Thermal conductivity of a porous low-permittivity film: a wrong shortcut and its repair

The shortcut k = ks(1 − P), with ks the conductivity of the solid and P the pore volume fraction, is wrong for spherical pores. It overestimates the film conductivity k and so underestimates the temperature rise of the metal above the film.

The model film

Take a model of a methylsilsesquioxane film with P = 40 percent. Its solid obeys Fourier's law with a uniform, isotropic conductivity, assumed to be ks = 0.3 W/(m K). The pores are spherical, much smaller than the film thickness, and distributed without a preferred direction. They carry no heat, and the temperature inside them is defined by the limit of vanishing pore conductivity.

Heat flow is steady. "Gradient" means the temperature drop per unit length along the mean flow. With G the gradient and q the heat flux, both averaged over solid and pores together, k = q/G.

The film has an assumed thickness d = 200 nm and carries an assumed flux q = 500 W/cm² from a wide metal plate to a heat sink, with no interface resistance. The plate is warmer than the sink by ΔT = qd/k. All numbers below belong to this model.

The wrong attempt

(W1) The solid fills a fraction 1 − P of the film and carries all the heat, so q = ks(1 − P)Gs, where Gs is the mean gradient in the solid.

(W2) The solid has the same mean gradient as the whole film: Gs = G.

(W3) Therefore k = ks(1 − P).

This gives the wrong answers k = 0.180 W/(m K) and ΔT = 5.56 K.

The symptom

The Hashin–Shtrikman theorem bounds the conductivity of a macroscopically isotropic mixture of two phases obeying Fourier's law. In three dimensions, with one phase insulating, its upper bound is

k/ks ≤ 2(1 − P)/(2 + P).   (1)

At our porosity the bound is 0.500, yet the attempt gives 0.600. Dividing (W3) by the bound gives 1 + P/2, so the attempt violates it at every porosity between 0 and 1. No isotropic arrangement of insulating pores conducts that well.

The faulty line

Line (W1) is the volume average of Fourier's law and stands. The fault is (W2). It holds for straight channels parallel to the flow, where a uniform gradient sends no heat through any pore wall and therefore solves the problem. On a sphere, a uniform gradient would drive heat through the insulating wall, so the temperature field must change.

Let Gp be the mean gradient in the pores. Volume averaging requires

G = (1 − P)Gs + P·Gp.   (2)

Combining this with (W1) gives

k/ks = 1 − P·Gp/G.   (3)

Line (W2) thus amounts to setting Gp = G. The repair is to calculate Gp.

The mended derivation

Step 1: one sphere. Place a sphere of radius a and conductivity ki in a medium of conductivity km, with gradient G far away. Measure r from its centre, θ from the flow direction, and T relative to the centre. Laplace's equation is solved by

T = −AGr cos θ inside,
T = −G(r − ba³/r²) cos θ outside.

Continuity of temperature at r = a gives A = 1 − b. Continuity of normal flux gives ki·A = km(1 + 2b). Eliminating b gives the ratio of the inner gradient to the distant one:

A = 3km/(ki + 2km).   (4)

For a pore, ki = 0 and A = 3/2. Widely separated pores therefore have Gp = 3G/2, and (3) becomes

k/ks = 1 − 3P/2, to first order in P.   (5)

The initial slope is −3/2, where the attempt has −1. Reaching finite porosity takes a further premise about what surrounds each pore. Two choices follow.

Step 2a: the symmetric Bruggeman model. Treat both pores and solid as spheres, each embedded in a uniform medium with the unknown conductivity k. Equation (4) gives Gp = 3G/2 and Gs = 3kG/(ks + 2k), so (2) reads

3k(1 − P)/(ks + 2k) + 3P/2 = 1.   (6)

Multiplying by ks + 2k gives 3k(1 − P) = (1 − 3P/2)(ks + 2k), and collecting the terms in k leaves

k/ks = 1 − 3P/2, for P ≤ 2/3.   (7)

The conductivity vanishes at P = 2/3. Beyond that porosity (6) has no positive solution, and the model film does not conduct.

Step 2b: incremental pore addition. Add pores in small batches, each much larger in radius than the previous one, so that it sees the existing film as a uniform medium. A batch replaces a volume fraction df of that medium, and (5) gives dk = −(3/2)k df. A fraction P of the replaced volume was already pore, so dP = (1 − P)df. Hence

dk/k = −(3/2) dP/(1 − P).

Integrating from k = ks at P = 0 gives

k/ks = (1 − P)^(3/2).   (8)

This is positive for every P below 1, so the solid stays connected until P = 1. Its expansion, 1 − 3P/2 + 3P²/8 + …, agrees with (7) to first order. The two models differ at higher order because they assume different surroundings for a pore.

The size of the error

At 40 percent porosity:

Wrong attempt (W3): k/ks = 0.600, k = 0.180 W/(m K), ΔT = 5.56 K.
Incremental model (8): k/ks = 0.465, k = 0.139 W/(m K), ΔT = 7.17 K.
Symmetric model (7): k/ks = 0.400, k = 0.120 W/(m K), ΔT = 8.33 K.

Both mended values respect the bound (1). By (W1), the ratio Gs/G that the attempt set to 1 is 0.775 in the incremental model and 0.667 in the symmetric one.

The shortcut overstates k by 29.1 percent relative to the incremental model and by 50.0 percent relative to the symmetric one. It understates the temperature rise by 22.5 and 33.3 percent, respectively. These percentages depend on P but not on the assumed ks, d or q, which cancel in the ratios.

How far off is the shortcut at other porosities? The plot shows k/ks against P, with the model film marked at 40 percent: the shortcut (W3) lies above the bound (1) at every porosity between 0 and 1. Both mended models start along the bound with slope −3/2 and then fall below it, the symmetric one reaching zero at P = 2/3 and the incremental one only at P = 1.

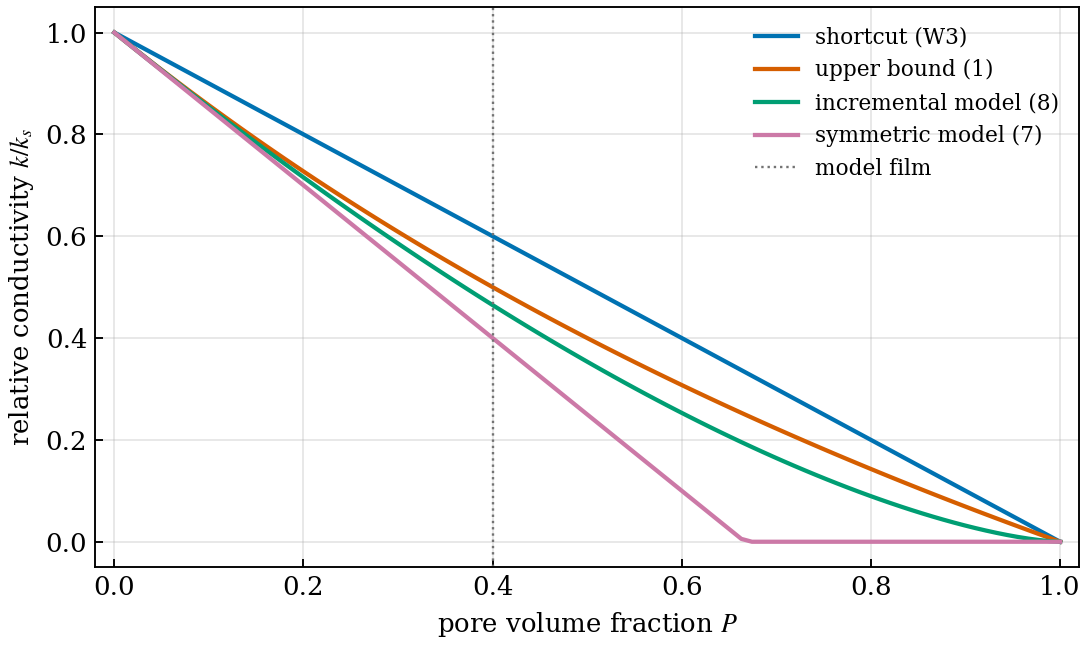

